# Active dopant density: range of the limiting formulas

At high doping, donor atoms in silicon can gather into electrically inactive clusters. In the model used here, each cluster binds three donors and three free electrons. Nearly every free electron comes from an active donor, so equilibrium at the anneal temperature requires

$$N_t \approx N_a+\frac{N_a^6}{N_*^5},$$

where $N_t$ is the total donor density, $N_a$ the active density, and $N_*$ a temperature-dependent clustering scale. Keeping only the first term gives $N_a=N_t$; keeping only the second gives $N_a=(N_tN_*^5)^{1/6}$.

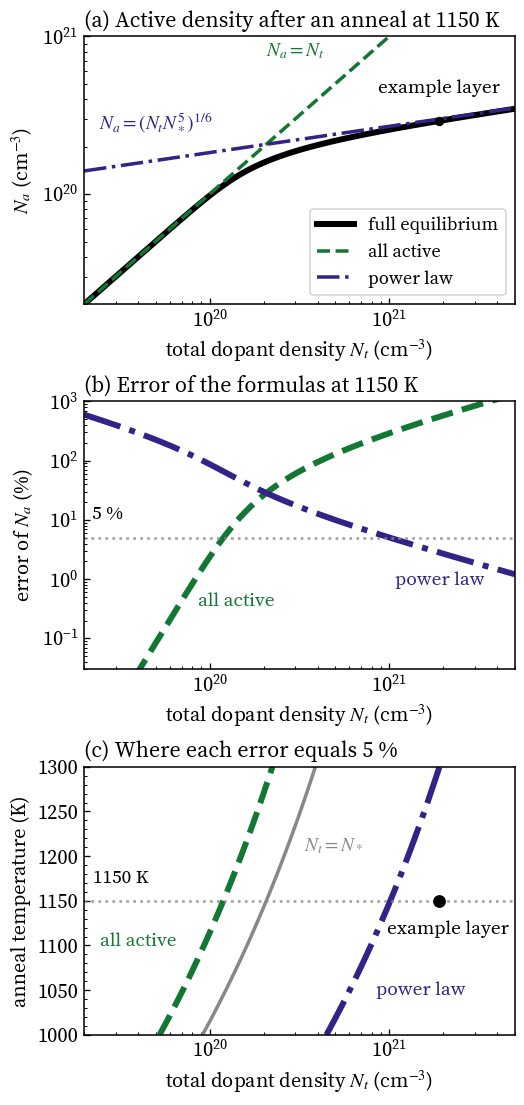

Each formula omits a positive term and so overestimates $N_a$: in panel (a) the black curve lies below both. Panel (b) gives the errors relative to the full model equilibrium. At 1150 K, the dotted 5 % line limits the "all active" formula to $N_t$ below about $1.2\times10^{20}\ \mathrm{cm^{-3}}$ and the power law to $N_t$ above about $1.0\times10^{21}\ \mathrm{cm^{-3}}$. Between these limits the full equation is needed for 5 % accuracy. The two error curves cross at $N_t=N_*$; the height of the crossing is the largest error made by someone who always picks the better formula.

In panel (c) the three curves keep constant horizontal spacings. On a logarithmic axis this means fixed ratios, so one rule covers all the anneal temperatures drawn:

- **All active:** within 5 % for $N_t\lesssim0.6\,N_*$.
- **Power law:** within 5 % for $N_t\gtrsim5\,N_*$.

Heating raises $N_*$ and moves both limits to higher density. The example layer lies inside the power-law range at 1150 K. Followed straight up from its point, it meets the dash-dotted curve at the hottest anneal for which the power law still describes that layer within 5 %.

Run time: the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
